\section{Sum rules of the transcapacitance matrix and the response of a three-terminal FinFET}

\subsection{Matrix, premises and count}

Let a device have $n$ terminals at voltages $V_j$, measured from a common reference, and let $Q_i$ be the charge assigned to terminal $i$. The description is quasi-static: each $Q_i$ is a function of the instantaneous voltages. The transcapacitances are defined without any change of sign for off-diagonal elements,
\begin{equation}
C_{ij}=\frac{\partial Q_i}{\partial V_j},
\label{eq:def}
\end{equation}
so the row index names the charge that responds and the column index names the voltage that is moved.

Two premises are used. First, the terminal charges add up to a constant, which expresses neutrality of the device as a whole. Second, adding the same voltage to all terminals leaves every $Q_i$ unchanged. Differentiating the first statement with respect to $V_j$, and the second with respect to the common voltage, gives
\begin{equation}
\sum_{i=1}^{n}C_{ij}=0\quad\text{for each }j,
\qquad
\sum_{j=1}^{n}C_{ij}=0\quad\text{for each }i .
\label{eq:sum}
\end{equation}
Neutrality thus closes the columns, and shift invariance closes the rows.

To count what remains, choose the $(n-1)\times(n-1)$ block of the first $n-1$ terminals freely. The row rules fix the last element of each of its rows, and the column rules fix the last element of each of its columns. The corner element $C_{nn}$ is then required to equal the sum of all block elements, once by the last row and once by the last column. The two requirements coincide, so one of the $2n$ rules is redundant and
\begin{equation}
n^2-(2n-1)=(n-1)^2
\label{eq:count}
\end{equation}
elements are independent. No further relation follows from the two premises, because linear charges $Q_i=\sum_jC_{ij}V_j$ built from any matrix completed in this way satisfy both. The count is 4 for three terminals and 9 for four. A specific device model or a symmetry can add relations of its own.

For gate, drain and source (G, D, S) the rules also restrict the departure from reciprocity. Subtracting each column rule from the row rule of the same index gives
\begin{equation}
A\equiv C_{DG}-C_{GD}=C_{SD}-C_{DS}=C_{GS}-C_{SG}.
\label{eq:A}
\end{equation}
The four independent elements can therefore be taken as three reciprocal capacitances and the one number $A$.

\subsection{The question}

An n-channel FinFET with an undoped fin has a gate, a drain and a source, and no substrate contact. The source is at zero voltage, the gate at 0.7 V and the drain at 0.2 V. How do its terminal charges and transcapacitances respond if, starting each time from this state, (a) the source voltage is raised by 10 mV, (b) the drain is brought to the source voltage, (c) the drain is raised to the edge of pinch-off, (d) a capacitor is added between gate and drain, or (e) a substrate terminal is added?

\subsection{Charge model}

The model is a long channel of length $L$ with constant mobility, drift current and a local potential $V(x)$ running from $V_S$ at $x=0$ to $V_D$ at $x=L$. Since the fin is undoped, depletion charge is set to zero, and the electron charge per gated area is taken as $-C'u$ with
\begin{equation}
u(x)=V_G-V_T-V(x),\qquad s=u(0),\qquad d=u(L),\qquad s\ge d>0 .
\end{equation}
The threshold voltage $V_T$ is a constant, assumed to be 0.3 V. Two sidewalls of assumed height 40 nm and assumed length 500 nm are gated through an insulator of assumed thickness 1 nm and assumed relative permittivity 3.9. With $C_0$ the product of $C'$ and the gated area, and $q$ the elementary charge, $C_0/q$ is 8620 elementary charges per volt.

A steady drift current is proportional to $-u\,du/dx$ and does not depend on $x$. Hence, with $\xi=x/L$,
\begin{equation}
u^2=(1-\xi)s^2+\xi d^2 .
\label{eq:profile}
\end{equation}
The channel charge is divided by the Ward--Dutton weights, $\xi$ for the drain and $1-\xi$ for the source:
\begin{equation}
Q_D=-C_0\int_0^1\xi u\,d\xi,\qquad
Q_S=-C_0\int_0^1(1-\xi)u\,d\xi,\qquad
Q_G=C_0\int_0^1u\,d\xi .
\label{eq:charges}
\end{equation}
These charges add to zero and depend on voltage differences, so both premises hold. For $s\ne d$, changing the variable from $\xi$ to $u$ yields
\begin{equation}
Q_G=\frac{2C_0}{3}\,\frac{s^2+sd+d^2}{s+d},\qquad
Q_D=-\frac{2C_0}{15}\,\frac{2s^3+4s^2d+6sd^2+3d^3}{(s+d)^2},
\label{eq:closed}
\end{equation}
and $Q_S=-Q_G-Q_D$. The expressions continue smoothly to $s=d$. A rise of $V_S$ lowers $s$ alone and a rise of $V_D$ lowers $d$ alone, so differentiation gives four elements:
\begin{align}
C_{GS}&=-\frac{2C_0}{3}\frac{s(s+2d)}{(s+d)^2}, &
C_{GD}&=-\frac{2C_0}{3}\frac{d(d+2s)}{(s+d)^2},\nonumber\\
C_{DS}&=\frac{4C_0}{15}\frac{s(s^2+3sd+d^2)}{(s+d)^3}, &
C_{DD}&=\frac{2C_0}{15}\frac{d(8s^2+9sd+3d^2)}{(s+d)^3}.
\label{eq:four}
\end{align}
The sum rules supply the other five:
\begin{align}
C_{GG}&=-C_{GS}-C_{GD}, & C_{DG}&=-C_{DS}-C_{DD},\nonumber\\
C_{SS}&=-C_{GS}-C_{DS}, & C_{SD}&=-C_{GD}-C_{DD},\nonumber\\
C_{SG}&=-C_{GG}-C_{DG}.
\label{eq:five}
\end{align}
The values in units of $C_0$ are as follows. The first column of numbers is the initial state; the other two belong to changes (b) and (c).

\begin{center}
\begin{tabular}{lccc}
Element & initial state & $V_D=V_S$ & $V_D\to V_G-V_T$\\
\hline
$C_{GG}$ & 0.963 & $1$ & $2/3$\\
$C_{GD}$ & −0.370 & $-1/2$ & $0$\\
$C_{GS}$ & −0.593 & $-1/2$ & $-2/3$\\
$C_{DG}$ & −0.479 & $-1/2$ & $-4/15$\\
$C_{DD}$ & 0.262 & $1/3$ & $0$\\
$C_{DS}$ & 0.217 & $1/6$ & $4/15$\\
$C_{SG}$ & −0.484 & $-1/2$ & $-2/5$\\
$C_{SD}$ & 0.109 & $1/6$ & $0$\\
$C_{SS}$ & 0.375 & $1/3$ & $2/5$
\end{tabular}
\end{center}

\subsection{Responses}

\paragraph{(a) Raising the source alone.}
\emph{Reasoning.} Raising the source by $\delta$ is equivalent to lowering gate and drain by $\delta$ and then shifting all three terminals up by $\delta$. The common shift changes no charge. To first order, therefore,
\begin{equation}
\Delta Q_G=-(C_{GG}+C_{GD})\,\delta=C_{GS}\,\delta ,
\end{equation}
and the elements measured with a fixed source already contain the answer. By Eq.~\eqref{eq:profile}, a smaller $s$ lowers $u$ everywhere except at the drain end. The channel loses electrons: $Q_G$ falls, while the negative charges $Q_D$ and $Q_S$ both rise. Neutrality makes the two rises together equal to the fall of $Q_G$.

\emph{Calculation.} The first-order changes, in elementary charges, are −51.1 for the gate, 18.7 for the drain and 32.4 for the source. Evaluating the charges of Eq.~\eqref{eq:closed} before and after the full step gives −51.0, 18.7 and 32.3. Each pair agrees within one per cent.

\paragraph{(b) Bringing the drain to the source voltage.}
\emph{Reasoning.} Now $u$ is uniform and $Q_G=C_0u$, so $C_{GG}=C_0$. The device and the weights in Eq.~\eqref{eq:charges} are unchanged when source and drain are exchanged. The gate row must then be split equally, $C_{GD}=C_{GS}=-C_0/2$, and so must the gate column, $C_{DG}=C_{SG}=-C_0/2$. Thus $A=0$: symmetry and the sum rules together restore reciprocity. Two independent elements remain, for instance $C_{GG}$ and $C_{DD}$. Compared with the initial state, the gate couples more strongly to the drain voltage.

\emph{Calculation.} Setting $s=d$ in Eq.~\eqref{eq:four} gives the second column of numbers in the table. The change in $C_{GD}$ is −0.130 $C_0$, and that in $C_{GG}$ is 0.0370 $C_0$.

\paragraph{(c) Raising the drain to the edge of pinch-off.}
\emph{Reasoning.} Here $d\to0$ from above. Equation~\eqref{eq:profile} gives $\partial u/\partial d=\xi d/u$, and
\begin{equation}
\int_0^1\frac{d\xi}{u}=\frac{2}{s+d}
\label{eq:bound}
\end{equation}
remains finite. Since the weights lie between 0 and 1, every element of the drain column is bounded in magnitude by $2C_0d/(s+d)$ and vanishes. The row rules then make the source column the negative of the gate column, and the gate column must itself sum to zero. Two independent elements remain. The drain row, however, need not vanish: the rules demand $C_{DG}=-C_{DS}$. The drain charge still follows the gate although the gate charge no longer follows the drain. The size follows from $u=s\sqrt{1-\xi}$, whose weighted integrals give $Q_G=2C_0s/3$ and $Q_D=-4C_0s/15$.

\emph{Calculation.} The limit of Eq.~\eqref{eq:four} gives the last column of the table. On the way from the initial state, $C_{GD}$ rises by 0.370 $C_0$ to zero, whereas $C_{DG}$ rises by 0.212 $C_0$ and ends at $-4C_0/15$. Here $A=-4C_0/15$.

How does the departure from reciprocity develop between the states of (b) and (c)? The plot shows $C_{GD}$ and $C_{DG}$ in units of $C_0$ against $V_D/(V_G-V_T)$, with the source held at zero voltage, the gate at 0.7 V and $V_T$ at 0.3 V. The curves start together at $-1/2$ and separate steadily as the drain is raised, until $C_{GD}$ vanishes while $C_{DG}$ stays at $-4/15$.

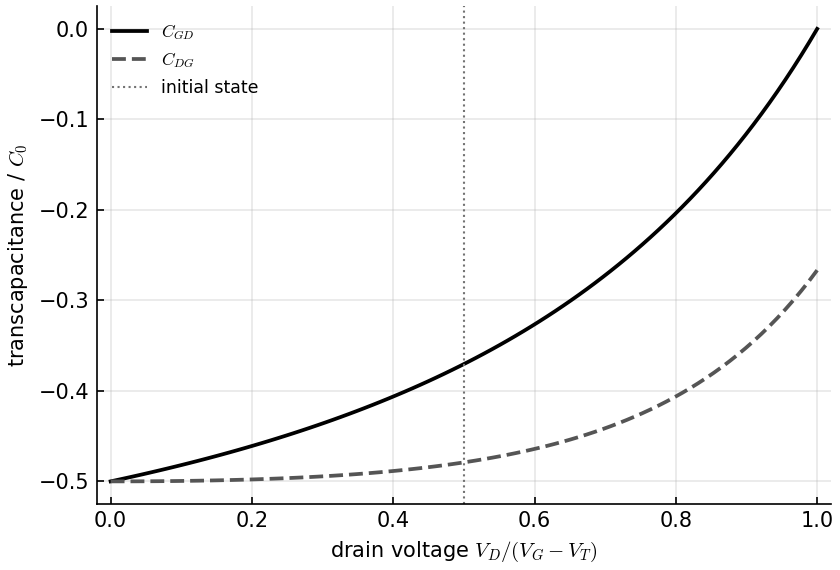

\paragraph{(d) Adding a capacitor between gate and drain.}
\emph{Reasoning.} Let the added linear capacitance be $C_o$, assumed to be 0.2 $C_0$. It contributes $C_o(V_G-V_D)$ to $Q_G$ and the opposite amount to $Q_D$. Both premises survive, so the count stays at 4. The diagonal elements $C_{GG}$ and $C_{DD}$ rise by $C_o$, while $C_{GD}$ and $C_{DG}$ fall by $C_o$. Their difference cannot change:
\begin{equation}
A=-\frac{4C_0}{15}\,\frac{(s-d)(s^2+3sd+d^2)}{(s+d)^3}
\label{eq:Avalue}
\end{equation}
holds with and without the capacitor.

\emph{Calculation.} In units of $C_0$, $C_{GD}$ moves from −0.370 to −0.570, and $C_{DG}$ from −0.479 to −0.679. In both cases $A$ is −0.109. The negative sign for $s>d$ means that $C_{DG}$ lies below $C_{GD}$.

\paragraph{(e) Adding a substrate terminal.}
\emph{Reasoning.} With a fourth terminal B the number of independent elements rises from 4 to 9. Suppose that B couples to the gate through a linear capacitance $C_b$, assumed to be 0.05 $C_0$, and to nothing else. If gate, drain and source are raised together by $\delta$ while B is held fixed, the operation is no longer a common shift. The row rule for four terminals gives
\begin{equation}
\Delta Q_G=(C_{GG}+C_{GD}+C_{GS})\,\delta=-C_{GB}\,\delta=C_b\,\delta .
\end{equation}
The gate charge rises, the substrate charge falls by the same amount, and the source and drain charges do not change.

\emph{Calculation.} For a step of 10 mV, the gate gains 4.31 elementary charges; without the substrate terminal it gains none. A nonzero row sum of the three-terminal block thus measures the coupling to the terminal left out. Moving B by the same step as well restores the common shift and returns the gate charge to its initial value.